# Where the maximum of a Doniach–Sunjic line sits

**The statement.** A core level of a metal has asymmetry index $\alpha$, with $0<\alpha<1$, and lifetime half-width $\gamma>0$. Its line, free of instrumental broadening and background, has one maximum. This maximum lies below the threshold kinetic energy by

$$w_*=\gamma\tan\frac{\pi\alpha}{2(2-\alpha)} .$$

On the binding-energy scale it lies above the threshold binding energy by the same amount. The comments below supply the premises and steps, each under the phrase that it explains.

## Comment 1, on "below the threshold"

Kinetic energies $E_K$ are counted from the Fermi level of the grounded sample, so that $E_B=h\nu-E_K$ at photon energy $h\nu$. The threshold is the transition that leaves the metal, with its core hole, in the lowest state available to it. If the metal is left with an extra excitation energy $w$, energy conservation takes $w$ from the photoelectron:

$$w=E_K^{\rm thr}-E_K=E_B-E_B^{\rm thr}.$$

Positive $w$ therefore means lower kinetic energy and higher binding energy. All line shapes below are functions of $w$.

## Comment 2, on "asymmetry index"

The premises are zero temperature, sudden creation of the core hole, and a metal whose electron–hole pairs act as independent boson modes coupled linearly to the hole. For a mode of energy $\varepsilon$ and real coupling $\lambda$, the Hamiltonian after the hole appears is

$$\varepsilon b^\dagger b+\lambda(b+b^\dagger)=\varepsilon c^\dagger c-\frac{\lambda^2}{\varepsilon},\qquad c=b+\frac{\lambda}{\varepsilon}.$$

The constant $-\lambda^2/\varepsilon$ belongs to the threshold energy. The initial state obeys $b|0\rangle=0$, hence $c|0\rangle=\beta|0\rangle$ with $\beta=\lambda/\varepsilon$. Let $\psi_n$ be its amplitude in the state with $n$ quanta of $c$. The eigenvalue equation gives $\sqrt{n+1}\,\psi_{n+1}=\beta\psi_n$, and normalisation then gives

$$|\psi_n|^2=e^{-m}\frac{m^n}{n!},\qquad m=\frac{\lambda^2}{\varepsilon^2}.$$

The number of quanta is thus Poisson distributed with mean $m$.

Let $s$ be time divided by $\hbar$, so that $s$ has the dimension of an inverse energy. The average of $e^{-iws}$ over the Poisson distribution of one mode is

$$\sum_{n=0}^{\infty}e^{-m}\frac{m^n}{n!}e^{-in\varepsilon s}=\exp\!\left[m\left(e^{-i\varepsilon s}-1\right)\right].$$

Independent modes multiply these averages, so their exponents add.

The sum over modes needs the density of pairs. With a constant density of states $N_0$ on both sides of the Fermi level, a pair of energy $\varepsilon$ consists of a hole at depth $x$ and an electron at height $\varepsilon-x$, where $0<x<\varepsilon$. The density of such pairs is $N_0^2\varepsilon$. Let the squared coupling be $\lambda^2=\lambda_0^2e^{-\varepsilon/\xi}$, with a cutoff energy $\xi$. The mean number of quanta per unit mode energy is then

$$N_0^2\varepsilon\,\frac{\lambda_0^2e^{-\varepsilon/\xi}}{\varepsilon^2}=\frac{\alpha}{\varepsilon}e^{-\varepsilon/\xi},\qquad \alpha=N_0^2\lambda_0^2 .$$

This defines $\alpha$ in the model. The range $0<\alpha<1$ is a premise.

## Comment 3, on the power law behind the line

The average over all modes is $\chi(s)=e^{-K(s)}$ with

$$K(s)=\int_0^\infty\frac{\alpha}{\varepsilon}e^{-\varepsilon/\xi}\left(1-e^{-i\varepsilon s}\right)d\varepsilon .$$

Differentiation removes the denominator:

$$K'(s)=i\alpha\int_0^\infty e^{-\varepsilon(1/\xi+is)}d\varepsilon=\frac{i\alpha\xi}{1+i\xi s}.$$

Since $K(0)=0$, integration gives $K(s)=\alpha\ln(1+i\xi s)$, on the branch that vanishes at $s=0$. Therefore

$$\chi(s)=(1+i\xi s)^{-\alpha}.$$

The corresponding distribution of excitation energies is

$$A(w)=\frac{w^{\alpha-1}e^{-w/\xi}}{\Gamma(\alpha)\,\xi^\alpha}\quad(w>0),\qquad A(w)=0\quad(w<0),$$

because the gamma integral of $A(w)e^{-iws}$ over $w$ returns $\chi(s)$, and a distribution is fixed by this transform. Before the lifetime enters, all weight lies on the side $w>0$, and $A$ diverges as $w$ falls to zero. The threshold is then the sharp edge of the spectrum.

## Comment 4, on "lifetime half-width"

The core hole decays with lifetime $\tau$. Its population falls as $e^{-t/\tau}$ and its amplitude as $e^{-t/(2\tau)}$. Written as $e^{-\gamma t/\hbar}$, the amplitude defines

$$\gamma=\frac{\hbar}{2\tau}.$$

The factor $e^{-\gamma|s|}$ transforms into the Lorentzian $(\gamma/\pi)/(w^2+\gamma^2)$, which falls to half its height at $|w|=\gamma$. Thus $\gamma$ is a half-width at half maximum, and the full width of this Lorentzian is $2\gamma$. Since $w_*$ is proportional to $\gamma$, putting the full width in place of $\gamma$ would double the calculated displacement.

The decay is taken to be independent of the pair excitations. The line is then the convolution of $A$ with the Lorentzian, and the two transforms multiply:

$$I_\xi(w)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{iws}\chi(s)e^{-\gamma|s|}ds
=\frac1\pi\,{\rm Re}\int_0^\infty e^{iws-\gamma s}\chi(s)\,ds .$$

The second form follows from $\chi(-s)=\chi(s)^*$.

## Comment 5, on removing the cutoff

The Doniach–Sunjic line is the limit $\xi\to\infty$ at fixed $\gamma$ and $w$. A factor $\xi^\alpha$, which does not depend on $w$ and so moves no maximum, keeps the limit finite and nonzero:

$$J(w)=\lim_{\xi\to\infty}\xi^\alpha I_\xi(w),\qquad \xi^\alpha\chi(s)=\left(\frac1\xi+is\right)^{-\alpha}\to(is)^{-\alpha}.$$

The limit may be taken inside the integral. The modulus of $(1/\xi+is)^{-\alpha}$ is at most $s^{-\alpha}$, and $s^{-\alpha}e^{-\gamma s}$ is integrable for $\alpha<1$. Dominated convergence applies.

A limit of curves need not carry maxima to maxima, so this point needs its own argument. The difference between $\xi^\alpha I_\xi(w)$ and $J(w)$ is bounded in modulus by

$$\frac1\pi\int_0^\infty\left|\left(\frac1\xi+is\right)^{-\alpha}-(is)^{-\alpha}\right|e^{-\gamma s}ds,$$

which does not contain $w$ and tends to zero. The convergence is therefore uniform. Comments 6 and 7 show that $J$ has a single maximum and vanishes at both ends of the axis. Outside any neighbourhood of that maximum, $J$ stays below its peak value by a fixed amount. For sufficiently large $\xi$ the highest point of $I_\xi$ must then lie inside the neighbourhood. The position found from $J$ is the limit of the positions at finite cutoff.

## Comment 6, on the phase in the cosine

The argument of $1/\xi+is$ tends to $\pi/2$ for $s>0$, so $(is)^{-\alpha}=s^{-\alpha}e^{-i\pi\alpha/2}$. With $z=\gamma-iw$,

$$J(w)=\frac1\pi{\rm Re}\left[e^{-i\pi\alpha/2}\int_0^\infty s^{-\alpha}e^{-zs}ds\right]
=\frac{\Gamma(1-\alpha)}\pi{\rm Re}\left[e^{-i\pi\alpha/2}z^{\alpha-1}\right].$$

For real positive $z$ the integral follows from the substitution $u=zs$. Both sides are analytic for ${\rm Re}\,z>0$, so the formula holds there too, with the principal branch of the power.

Now write

$$z=\rho e^{-i\theta},\qquad \rho=\sqrt{w^2+\gamma^2},\qquad \theta=\arctan\frac w\gamma .$$

Then $z^{\alpha-1}=\rho^{\alpha-1}e^{i(1-\alpha)\theta}$, and the line is

$$J(w)=\frac{\Gamma(1-\alpha)}{\pi}\,
\frac{\cos\left[(1-\alpha)\theta-\pi\alpha/2\right]}{(w^2+\gamma^2)^{(1-\alpha)/2}} .$$

In the variable $\epsilon=E_K-E_K^{\rm thr}=-w$, the cosine reads $\cos[\pi\alpha/2+(1-\alpha)\arctan(\epsilon/\gamma)]$. The sign inside the bracket thus depends on the direction of the energy axis. The exponent $\alpha-1$ of $\rho$ is negative, so $J$ tends to zero as $w\to\pm\infty$.

## Comment 7, on "has one maximum"

The complex form gives the derivative in one step. Since $dz/dw=-i$,

$$\frac{d}{dw}z^{\alpha-1}=i(1-\alpha)z^{\alpha-2}.$$

Using $(1-\alpha)\Gamma(1-\alpha)=\Gamma(2-\alpha)$ and taking the real part gives

$$J'(w)=\frac{\Gamma(2-\alpha)}\pi\,\rho^{\alpha-2}\,
\sin\left[\frac{\pi\alpha}2-(2-\alpha)\theta\right].$$

The factors before the sine are positive. As $w$ runs from $-\infty$ to $\infty$, $\theta$ rises from $-\pi/2$ to $\pi/2$, and the argument of the sine falls from $\pi$ to $-\pi+\pi\alpha$. Within this open interval the sine has one zero, where its argument vanishes. It is positive before that point and negative after it. Hence $J$ rises, reaches one maximum, and falls. The maximum is at

$$\theta_*=\frac{\pi\alpha}{2(2-\alpha)},\qquad w_*=\gamma\tan\theta_* .$$

Because $0<\alpha<2-\alpha$, the angle obeys $0<\theta_*<\pi/2$, and $w_*$ is positive and finite. By Comment 1,

$$E_K^{\max}=E_K^{\rm thr}-w_*,\qquad E_B^{\max}=E_B^{\rm thr}+w_* .$$

This is the stated result.

## Comment 8, on checking the sign and the limit

At the threshold $\theta=0$, and the slope is proportional to $\sin(\pi\alpha/2)>0$. The line is still rising there in the direction of increasing $w$, so its maximum must lie at greater binding energy.

For small asymmetry, expansion of the result gives

$$w_*=\gamma\left[\frac{\pi\alpha}{4}+\frac{\pi\alpha^2}{8}+O(\alpha^3)\right].$$

The displacement vanishes with $\alpha$, where $J$ becomes the symmetric Lorentzian. At fixed $\gamma$ it increases with $\alpha$, since $\theta_*$ does.

The displacement $w_*/\gamma$ is plotted against $\alpha$ for the full result and for the expansion through second order; dividing by $\gamma$ makes the curves the same for every lifetime width. They merge at small $\alpha$, while at larger $\alpha$ the full result climbs increasingly far above the expansion.

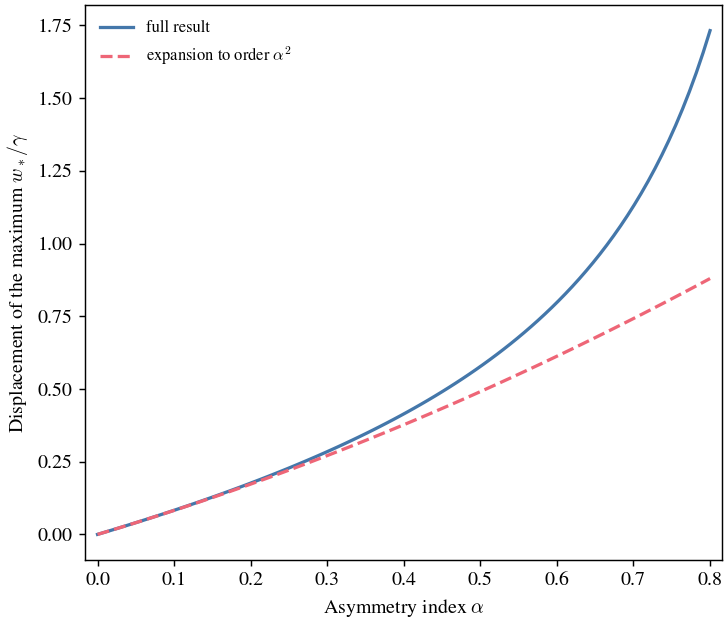

At the maximum the angle in the cosine of $J$ is $(1-\alpha)\theta_*-\pi\alpha/2=-\theta_*$. With $\rho=\gamma/\cos\theta_*$ the peak height becomes

$$J(w_*)=\frac{\Gamma(1-\alpha)}{\pi}\gamma^{\alpha-1}\cos^{2-\alpha}\theta_* .$$

## Comment 9, on "free of instrumental broadening"

Take an instrument function that is a Gaussian of zero mean and standard deviation $\sigma$. Expanding $J'$ under the convolution integral gives the slope of the broadened line,

$$J'(w)+\frac{\sigma^2}{2}J'''(w)+O(\sigma^4).$$

The remainder is uniform in $w$, because each derivative of $J$ is bounded when $\gamma>0$. Repeated differentiation of $z^{\alpha-1}$, followed by $(2-\alpha)\theta_*=\pi\alpha/2$, yields at the unbroadened maximum

$$J''(w_*)=-\frac{\Gamma(3-\alpha)}\pi\rho^{\alpha-3}\cos\theta_*,\qquad
J'''(w_*)=\frac{\Gamma(4-\alpha)}\pi\rho^{\alpha-4}\sin2\theta_* .$$

Let the maximum move to $w_*+\delta$. To leading order the zero-slope condition is $J''(w_*)\delta+\sigma^2J'''(w_*)/2=0$, so with $\rho=\gamma/\cos\theta_*$

$$\delta=\frac{(3-\alpha)\sin2\theta_*}{2\gamma}\,\sigma^2+O(\sigma^4).$$

The leading term is positive: weak Gaussian broadening moves the maximum further from the threshold. The formula for $w_*$ therefore applies to the maximum of the unbroadened component of a fit, and the maximum of the broadened curve needs the additional shift $\delta$.

## Comment 10, on comparing two phases

Let a metal (index m) and its silicide (index s) have threshold binding energies $E_{\rm m}^{\rm thr}$ and $E_{\rm s}^{\rm thr}$. Subtracting the displacement from each maximum gives

$$E_{\rm s}^{\rm thr}-E_{\rm m}^{\rm thr}
=\left(E_{\rm s}^{\max}-E_{\rm m}^{\max}\right)+w_{*{\rm m}}-w_{*{\rm s}} .$$

The separation of the maxima equals the separation of the thresholds if and only if the two displacements are equal. With equal lifetime widths, this requires equal asymmetry indexes.

## Numerical illustration: Pt 4f$_{7/2}$ in a model silicide contact

Consider a model contact with an unreacted platinum layer and a platinum silicide layer, each represented by one Pt 4f$_{7/2}$ line. The asymmetry indexes are assumed to be $\alpha_{\rm m}=$ 0.2 for the metal and $\alpha_{\rm s}=$ 0.05 for the silicide. Both lines have an assumed lifetime half-width $\gamma=$ 0.2 eV. The maxima of the unbroadened components are made-up readings, listed in the third row of the table.

| Quantity | Metal layer | Silicide layer |
|---|---:|---:|
| $\theta_*$ (rad) | 0.175 | 0.0403 |
| $w_*$ (meV) | 35.3 | 8.06 |
| $E_B^{\max}$ (eV) | 71.000 | 72.400 |
| $E_B^{\rm thr}=E_B^{\max}-w_*$ (eV) | 70.965 | 72.392 |

The maxima are separated by 1.400 eV and the thresholds by 1.427 eV. In this model, reading the chemical shift from the maxima underestimates the threshold shift by 27.2 meV.